# Michelson switch with Sagnac loop mirrors: a two-mode model

A coupler with two modes on each side is enough to build both the loop mirror and the interferometer. You will multiply 2×2 matrices, predict each outcome, and then put numbers into a model thermo-optic switch at 1550 nm.

**Premises.** The light is monochromatic, with time factor $e^{-i\omega t}$, so a path adds a factor $e^{+i\,\text{phase}}$. Waveguides carry one mode and one polarisation. Couplers and guides are lossless, reciprocal and free of back-reflection. Light leaving a loop mirror's unused port does not return.

A coupler with power cross fraction $\kappa$, where $0<\kappa<1$, has the matrix

$$C_\kappa=\begin{pmatrix}\sqrt{1-\kappa} & i\sqrt\kappa\\ i\sqrt\kappa & \sqrt{1-\kappa}\end{pmatrix}.$$

By reciprocity, the backward pass uses the transpose, which equals $C_\kappa$.

## Close the loop

Join the two right-hand ports with a waveguide of phase $\theta$. Light that leaves by one port returns by the other, so the loop acts as $e^{i\theta}X$, with $X=\begin{pmatrix}0&1\\1&0\end{pmatrix}$.

**Predict:** each of the two directions round the loop contributes to the reflection. Do the contributions add or cancel?

Each direction crosses the coupler once and goes straight through once. Both contribute $i\sqrt{\kappa(1-\kappa)}$, so they add:

$$C_\kappa\,e^{i\theta}X\,C_\kappa=e^{i\theta}\begin{pmatrix}2i\sqrt{\kappa(1-\kappa)} & 1-2\kappa\\ 1-2\kappa & 2i\sqrt{\kappa(1-\kappa)}\end{pmatrix}.$$

The diagonal element is the reflection amplitude $r$. Hence

$$R=|r|^2=4\kappa(1-\kappa),\qquad 1-R=(1-2\kappa)^2,$$

where $1-R$ is the power fraction that leaves by the unused port.

For an assumed $\kappa=$ 0.4, the mirror reflects $R=$ 0.960 and passes 0.0400.

## Add the arms

Place identical loop mirrors at the ends of two arms, behind an input coupler with $\kappa=1/2$, written $B=C_{1/2}$. Light enters port 1, and the switch output is port 2 on the same side. Let $\varphi$ be the one-way phase of arm *a* minus that of arm *b*. Apart from a common phase, one pass through the arms is $P=\mathrm{diag}(e^{i\varphi},1)$.

**Predict:** how often does $P$ appear in the product?

It appears twice, once on the way out and once on the way back:

$$S=B\,P\,(rI)\,P\,B=r\,B\,P^2B,$$

where $I$ is the unit matrix. The elements for light entering port 1 are

$$S_{21}=\frac{ir}{2}\left(e^{2i\varphi}+1\right),\qquad S_{11}=\frac r2\left(e^{2i\varphi}-1\right).$$

Their squared moduli give

$$\boxed{P_2=R\cos^2\varphi},\qquad P_1=R\sin^2\varphi,$$

as fractions of the input power. Together with the leakage $(1-2\kappa)^2$, they sum to 1.

## Compare with a Mach–Zehnder

A Mach–Zehnder interferometer with two couplers $B$ passes the arms once. Its matrix is $BPB$, and its cross output is $\cos^2(\varphi/2)$.

**Predict:** starting at $\varphi=0$, what phase first turns each output off?

The Michelson needs $\varphi=\pi/2$ and the Mach–Zehnder needs $\varphi=\pi$. The factor of two comes from $P^2$ and does not depend on $\kappa$.

Now compare the matrix product for $\kappa=$ 0.4 with the general formula:

| $\varphi$ | Michelson, matrix product | $R\cos^2\varphi$ | Mach–Zehnder |
|---|---:|---:|---:|
| $\pi/6$ | 0.720 | 0.720 | 0.933 |
| $\pi/4$ | 0.480 | 0.480 | 0.854 |
| $\pi/3$ | 0.240 | 0.240 | 0.750 |

## Turn phase into heat

Heat a length $L$ of arm *a* uniformly by $\Delta T$. Let the effective index rise by $g\,\Delta T$, with $L$ held fixed. Then

$$\varphi=\frac{2\pi gL\,\Delta T}{\lambda},$$

where $\lambda$ is the vacuum wavelength. Setting $\varphi$ to the two switching phases gives

$$\Delta T_{\rm Michelson}=\frac{1}{4}\,\frac{\lambda}{gL},\qquad \Delta T_{\rm MZ}=\frac{1}{2}\,\frac{\lambda}{gL}.$$

Take an assumed $g=$ 2 × 10⁻⁴ per kelvin and an assumed $L=$ 0.1 mm. The model Michelson needs a rise of 19.4 K, and the Mach–Zehnder with the same heater needs 38.8 K.

The temperature rise $\Delta T$ of arm *a* is varied in the plot of both switch outputs, with $\kappa=$ 0.4 for the loop mirrors, $g=$ 2 × 10⁻⁴ per kelvin, $L=$ 0.1 mm and $\lambda=$ 1550 nm held fixed. The Michelson output starts slightly lower, at $R$, and reaches zero at half the temperature rise that the Mach–Zehnder needs. By the time the Mach–Zehnder is off, the Michelson is fully on again.

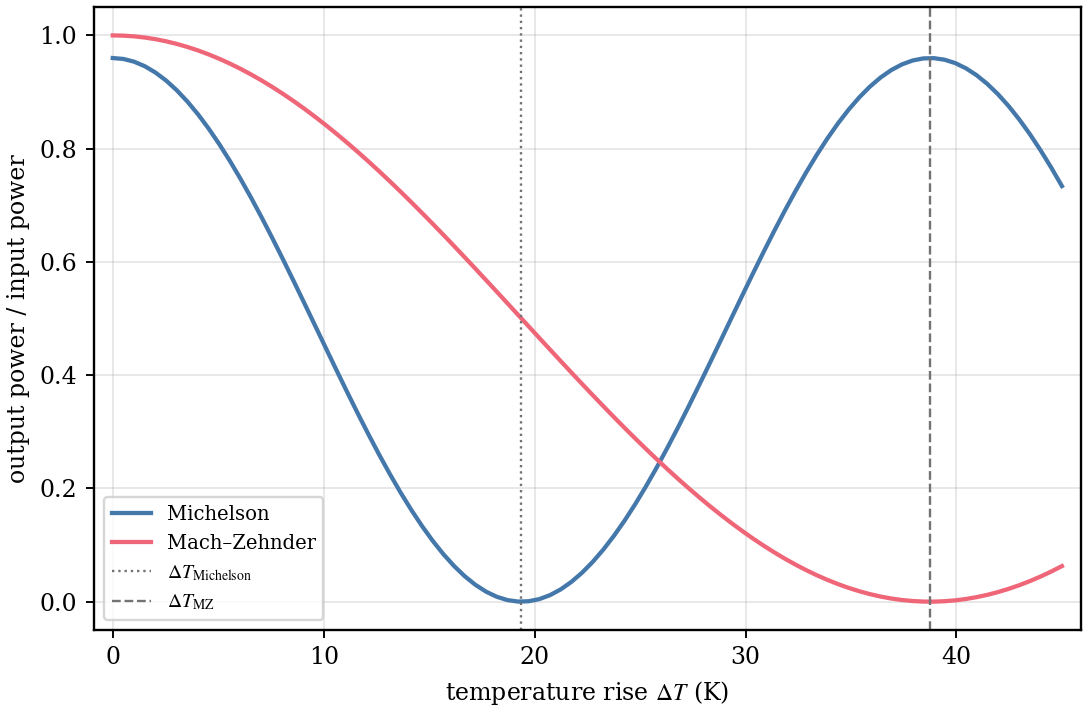

**Predict:** what happens to the heater power if it is proportional to $\Delta T$?

It halves too. With an assumed 0.5 mW per kelvin, the steady powers are 9.69 mW and 19.4 mW.

## Check yourself: unequal mirrors

Let the mirrors have reflectances $R_a$ and $R_b$ but equal reflection phases. Does the output still vanish at $\varphi=\pi/2$?

**Answer.** Replace $rI$ by $\mathrm{diag}(r_a,r_b)$. The output becomes

$$P_2=\frac{R_a+R_b+2\sqrt{R_aR_b}\cos2\varphi}{4}.$$

The minimum stays at $\varphi=\pi/2$, but its value is $\frac{(\sqrt{R_a}-\sqrt{R_b})^2}{4}$. This vanishes only for $R_a=R_b$, when the formula reduces to $R\cos^2\varphi$.

With cross fractions 0.4 and an assumed 0.3, the output is 0.899 at $\varphi=0$ and 0.00100 at $\varphi=\pi/2$. Unequal mirrors therefore leave the switching phase unchanged and limit the extinction.